Question

How do lot, wafer and radial variation combine into one clustering parameter?

I am modelling the defect count per die after a single-wafer clean, using a negative binomial distribution with mean λ and variance λ + λ²/α. In my model the expected count varies from lot to lot, from wafer to wafer within a lot, and strongly with the radius on the wafer. Taken one at a time, these three sources have clustering parameters 20, 15 and 1.5.

Which α describes all the dies pooled together? Should I take the smallest of the three, add the reciprocals, or do something else? I would like to see every step, including why a fixed radial pattern may be treated as a random factor, and whether the resulting α also determines the yield.

Answer

If the three sources multiply the expected count of a die as independent factors of mean 1, with squared coefficients of variation 1/a₁, 1/a₂ and 1/a₃, then the α that reproduces the mean and variance of the pooled counts obeys

1 + 1/α = (1 + 1/a₁)(1 + 1/a₂)(1 + 1/a₃).

The proof has two parts. First, 1 + 1/α is the mean square of the expected count divided by the square of its mean. Second, the mean square of a product of independent factors is the product of their mean squares.

1. Premises and conventions

E[·] denotes an expectation and Var a variance. Both refer to the population described by the model. The squared coefficient of variation of a quantity is its variance divided by the square of its mean.

Premise A (sampling). All dies have the same area, and every wafer carries the same K die sites. A die is picked by drawing a lot, then a wafer from that lot, and then one of the K sites. The sites are equally probable, and the site is drawn independently of the lot and the wafer. N is the number of defects on the die so picked.

Premise B (Poisson counts). Each die has an expected count Λ, called the die mean. Given the die means, the counts on different dies are independent and Poisson distributed:

P(N = n | Λ) = e^(−Λ) Λⁿ/n!,  n = 0, 1, 2, …   (1)

Premise C (product form). The die mean is

Λ = λZ,  Z = X₁X₂X₃,   (2)

where λ is a positive constant. The lot factor X₁ is shared by all dies of a lot. The wafer factor X₂ is shared by all dies of a wafer. The position factor X₃ depends on the site and is the same function of the site on every wafer.

Premise D (independent factors). The three factors are non-negative and mutually independent, with

E[Xᵢ] = 1,  Var Xᵢ = cᵢ = 1/aᵢ,  so that E[Xᵢ²] = 1 + cᵢ.   (3)

Each cᵢ is finite. A factor that does not vary has cᵢ = 0, which we write as aᵢ = ∞. The unit mean is a normalisation: a factor with another positive mean can be divided by that mean, which is then absorbed into λ, and its squared coefficient of variation is unchanged. No particular shape is assumed for the distribution of any factor.

Definition. The moment-matched clustering parameter α is the number that satisfies

Var N = E[N] + (E[N])²/α,   (4)

with α = ∞ when the variance equals the mean.

2. From the die mean to the count

For a positive integer k, consider the falling product N(N − 1)…(N − k + 1). It vanishes for N < k and equals N!/(N − k)! otherwise. Averaging it with the probabilities (1), and putting j = n − k, gives

E[N(N − 1)…(N − k + 1) | Λ] = e^(−Λ) Λᵏ Σⱼ Λʲ/j! = Λᵏ,   (5)

because the sum over j = 0, 1, 2, … is the exponential series for e^Λ.

Now average over Λ. By the law of total expectation, the mean of a conditional mean is the unconditional mean. Writing Mₖ = E[Zᵏ] for the moments of Z, we obtain

E[N(N − 1)…(N − k + 1)] = λᵏMₖ.   (6)

The expectation of a product of independent variables is the product of their expectations, so M₁ = E[X₁]E[X₂]E[X₃] = 1. With k = 1, equation (6) then says E[N] = λ: the constant λ is the mean count of the pooled dies.

With k = 2 it says E[N(N − 1)] = λ²M₂. Since N² = N(N − 1) + N,

Var N = λ²M₂ + λ − λ² = λ + λ²(M₂ − 1).   (7)

The term λ is the Poisson variance, which remains when all dies have the same mean. The term λ²(M₂ − 1) is the variance of Λ itself. Comparing (7) with the definition (4) gives 1/α = M₂ − 1, or

1 + 1/α = M₂ = E[Λ²]/(E[Λ])².   (8)

Thus 1/α is the squared coefficient of variation of the die mean. The constant λ has dropped out, so scaling every die mean by the same number leaves α unchanged.

3. Why this α is the negative binomial parameter

Suppose for this section that Z has the gamma density of mean 1 and shape a > 0,

g(x; a) = aᵃ x^(a−1) e^(−ax)/Γ(a),  x > 0.   (9)

We need Euler's integral, ∫₀^∞ x^(b−1) e^(−tx) dx = Γ(b)/tᵇ, valid for b > 0 and t > 0. With b = a + k and t = a, and the recurrence Γ(b + 1) = bΓ(b), it gives the moments

∫₀^∞ xᵏ g(x; a) dx = Γ(a + k)/(aᵏ Γ(a)) = (1 + 1/a)(1 + 2/a)…(1 + (k − 1)/a),   (10)

where the product is 1 for k = 1.

To find the distribution of the count, put Λ = λx in (1), multiply by (9) and integrate over x. Euler's integral with b = a + n and t = a + λ gives

P(N = n) = [Γ(a + n)/(n! Γ(a))] (λ/a)ⁿ (1 + λ/a)^(−a−n).   (11)

This is the negative binomial distribution. By (10) it has M₂ = 1 + 1/a, and by (7) its variance is λ + λ²/a.

Two things follow. For any distribution of Z with 0 < Var Z < ∞, the negative binomial with a = α has the same mean and variance as the pooled counts, which is the meaning of "moment-matched". Also, if one factor Xᵢ varies and the other two are constant, (8) gives α = aᵢ. The aᵢ of premise D are therefore the one-at-a-time clustering parameters in your question.

4. The combination rule

Functions of independent variables are independent, so X₁ᵏ, X₂ᵏ and X₃ᵏ are independent, and the expectation of their product factorises:

Mₖ = E[X₁ᵏ] E[X₂ᵏ] E[X₃ᵏ].   (12)

Take k = 2, insert E[Xᵢ²] = 1 + 1/aᵢ from (3), and use (8) on the left:

1 + 1/α = (1 + 1/a₁)(1 + 1/a₂)(1 + 1/a₃).   (13)

This is the rule. Solved for the clustering parameter, it reads

α = 1/[(1 + 1/a₁)(1 + 1/a₂)(1 + 1/a₃) − 1].

It holds under premises A to D for any λ > 0 and any finite variances. No expansion in small cᵢ was made, so a strong radial variation is covered. The factorisation (12) works for any finite number of independent factors, and each further factor of mean 1 multiplies the right side of (13) by its own 1 + 1/aᵢ.

5. Comparison with the two shortcuts

Define

s = c₁ + c₂ + c₃,  p = c₁c₂ + c₁c₃ + c₂c₃,  q = c₁c₂c₃.

Multiplying out (13) gives

1/α = s + p + q.   (14)

Adding the reciprocals means keeping s and dropping p + q. Call the result α₊ = 1/s. If at least two factors vary, then p > 0, and s is larger than each single cᵢ. Hence

α < α₊ < min(a₁, a₂, a₃).   (15)

Both shortcuts then give too large an α and too small a variance. By (4) and (14), the variance missed by adding reciprocals is λ²(p + q).

The dropped terms can also be bounded from above. Since 1 + cᵢ ≤ exp(cᵢ), the product in (13) is at most eˢ, so

s ≤ 1/α ≤ eˢ − 1.   (16)

The ratio of the two bounds tends to 1 as s → 0. Adding reciprocals is therefore the limit of the rule when all three variations are weak together.

6. Variance components

To see what the cross terms in (14) mean, follow the order of sampling and write

Z − 1 = (X₁ − 1) + X₁(X₂ − 1) + X₁X₂(X₃ − 1).   (17)

The right side telescopes to the left side. In units of λ, its first term is the departure of the lot mean from the overall mean, its second is the departure of the wafer mean from the lot mean, and its third is the departure of the die mean from the wafer mean.

Each term has mean zero, and the three are uncorrelated. For example, the product of the first two is X₁(X₁ − 1) times (X₂ − 1). These two parts are independent and the second has mean zero, so the product has mean zero. A product of the third term with either of the others vanishes on average in the same way, through the factor X₃ − 1.

The variances of the three terms therefore add. Each is a product of mean squares, which (3) supplies:

v₁ = c₁,  v₂ = (1 + c₁)c₂,  v₃ = (1 + c₁)(1 + c₂)c₃,

1/α = v₁ + v₂ + v₃.   (18)

Multiplying out recovers (14). The count variance is then λ + λ²v₁ + λ²v₂ + λ²v₃, a sum of Poisson, lot, wafer and position components.

So variance components do add, but the position component is λ²v₃ and not λ²c₃. The radial pattern on a given wafer has an amplitude proportional to that wafer's mean λX₁X₂. Its variance is proportional to the square of that mean, and the average of this square over all wafers is λ²(1 + c₁)(1 + c₂).

7. A fixed radial pattern as a random factor

The position factor is a fixed list of K numbers, one per site, with average 1. It becomes a random variable because the site is drawn at random. By premise A that draw is independent of the lot and the wafer, and by premise C the list is the same on every wafer. Together these make X₃ independent of X₁ and X₂. Its variance c₃ is the average of (X₃ − 1)² over the sites, which does not depend on how the values are arranged on the wafer.

For an explicit profile, take the limit of small dies, in which the average over sites becomes an area average over a disc of radius r₀. Put u = (r/r₀)². The fraction of the area inside radius r is u, so u is uniformly distributed between 0 and 1. Take the model profile

X₃(u) = 1 − f + f(m + 1)uᵐ,  0 ≤ f ≤ 1,  m > 0.   (19)

Since ∫₀¹ uᵐ du = 1/(m + 1), its mean is 1. A fraction 1 − f of the expected defects is spread uniformly, and a fraction f is concentrated toward the edge. From X₃ − 1 = f[(m + 1)uᵐ − 1] and ∫₀¹ u²ᵐ du = 1/(2m + 1),

c₃ = f²[(m + 1)²/(2m + 1) − 1] = f²m²/(2m + 1).   (20)

A prescribed a₃ is thus obtained with

f = √[(2m + 1)/(m²a₃)],   (21)

provided that a₃ ≥ (2m + 1)/m², so that f ≤ 1.

8. Which counts the rule describes

Equation (13) refers to dies pooled over lots, wafers and sites. For the dies of one given wafer with a nonzero mean, X₁X₂ is a constant that can be absorbed into λ, and the clustering parameter is a₃.

For the total count T on a wafer, the position factor drops out. Given X₁ and X₂, the total is a sum of K independent Poisson counts, so it is Poisson with the sum of their means. The K values of X₃ add up to K, so this mean is KλX₁X₂. Repeating sections 2 and 4 with Kλ in place of λ and X₁X₂ in place of Z gives the clustering parameter α₁₂ of wafer totals:

1 + 1/α₁₂ = (1 + c₁)(1 + c₂).   (22)

Dividing (13) by (22) leaves 1 + 1/a₃. The mean and variance of the die counts, together with those of the wafer totals, therefore determine a₃.

9. What α says about the yield

Assume now that every counted defect makes its die fail and that nothing else does. The yield is the probability of a zero count, which by (1) is

Y = E[e^(−λZ)].   (23)

The exponential is convex, so Jensen's inequality gives Y ≥ e^(−λ), the Poisson yield at the same mean. The matched negative binomial, equation (11) with n = 0 and a = α, gives instead

Y* = (1 + λ/α)^(−α).   (24)

To compare Y with Y*, suppose that M₄ is finite. For x ≥ 0, Taylor's theorem says that e^(−x) exceeds 1 − x + x²/2 − x³/6 by an amount between 0 and x⁴/24. Putting x = λZ and averaging,

Y = 1 − λ + M₂λ²/2 − M₃λ³/6 + ρ,  0 ≤ ρ ≤ M₄λ⁴/24.   (25)

The same expansion holds for Y* with the gamma moments (10). Its second moment equals M₂ by construction, and its third is M₃* = (1 + 1/α)(1 + 2/α). Subtracting the two expansions gives, as λ → 0,

Y − Y* = −(M₃ − M₃*)λ³/6 + O(λ⁴).   (26)

The matched formula thus reproduces the yield through second order in λ. The third order involves M₃, which was not matched.

The third moments can differ even if all three factors are gamma distributed. In that case (10), (12) and (13) give

M₃ = (1 + 1/α)(1 + 2c₁)(1 + 2c₂)(1 + 2c₃) = (1 + 1/α)(1 + 2s + 4p + 8q),

while (14) gives M₃* = (1 + 1/α)(1 + 2s + 2p + 2q). Therefore

M₃ − M₃* = (1 + 1/α)(2p + 6q),   (27)

which is positive when at least two factors vary. By (6), the pooled count then has a different third factorial moment from the negative binomial with its mean and variance, so it is not negative binomial. The three aᵢ determine α, but the yield requires the distributions of the factors as well.

10. Numerical illustration: the single-wafer clean

Take your model values a₁ = 20 for lots, a₂ = 15 for wafers and a₃ = 1.5 for position. Then c₁ = 0.0500, c₂ = 0.0667 and c₃ = 0.667, and the rule (13) gives

1 + 1/α = 1.0500 × 1.0667 × 1.6667 = 1.8667,

so that 1/α = 0.8667 and α = 1.154.

Adding the reciprocals gives s = 0.7833 and α₊ = 1.277, which is too large by 10.6%. The dropped terms amount to p + q = 0.0833. Taking the smallest parameter gives 1.5, further off still, in the order stated by (15).

Compared with the rule (13), both shortcuts give too large an α at every a₃ in the plot, where a₁ = 20 and a₂ = 15 are held fixed. Adding the reciprocals stays close to the rule, whereas taking the smallest parameter is off by the largest factor at a₃ = a₂, where the three sources are of similar strength. As the radial variation weakens and a₃ grows, α rises toward the value for wafer totals, α₁₂ = 8.33, while the smallest parameter stays at 15.

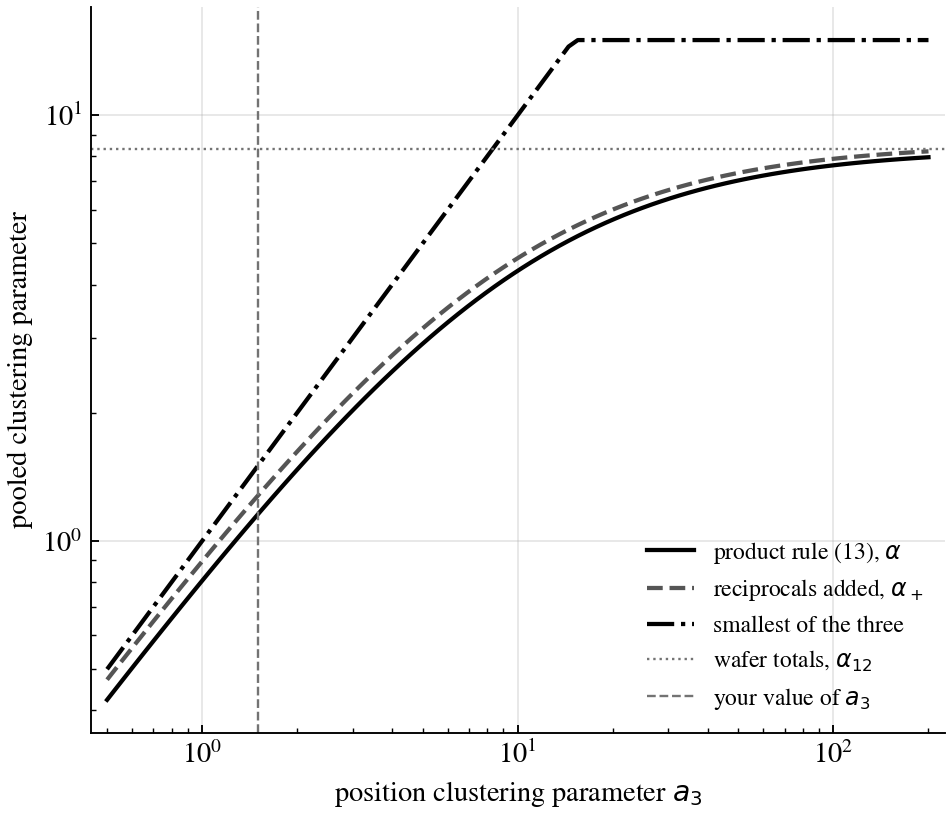

The components (18), with their shares of 1/α, are

lot: v₁ = 0.0500, or 5.8%
wafer: v₂ = 0.0700, or 8.1%
position: v₃ = 0.7467, or 86.2%.

Position is the largest component. It is absent from the wafer totals, for which (22) gives α₁₂ = 8.33.

For the count variance and the yield, assume a mean of λ = 0.5 defects per die. Equation (4) gives Var N = 0.717, of which 0.5 is the Poisson part.

Assume further that the lot and wafer factors are gamma distributed and that the radial profile is (19) with the assumed exponent m = 4. The results that follow belong to this model. Equation (21) gives f = 0.612, so the die mean rises from 0.388 times the wafer mean at the centre to 3.45 times the wafer mean at the edge.

In (23), hold X₁ = x and u fixed and average over X₂ first. This average is (11) with n = 0, a = a₂ and λ replaced by λxX₃(u). The remaining two averages give

Y = ∫₀^∞ dx g(x; a₁) ∫₀¹ du [1 + λxX₃(u)/a₂]^(−a₂).   (28)

Evaluating (28) numerically, alongside (24) and the Poisson formula, we find

full three-factor model: Y = 0.6582
matched negative binomial: Y* = 0.6601
Poisson at the same mean: e^(−λ) = 0.6065.

The third moment of this model, from (10), (12) and (19), is M₃ = 5.24, against M₃* = 5.10, so the leading term of (26) is negative, as is the computed difference Y − Y*. For this model of the clean, the single parameter α = 1.154 reproduces the variance of the pooled counts and overestimates the yield by 0.18 percentage points, whereas the Poisson formula underestimates it by 5.2 percentage points.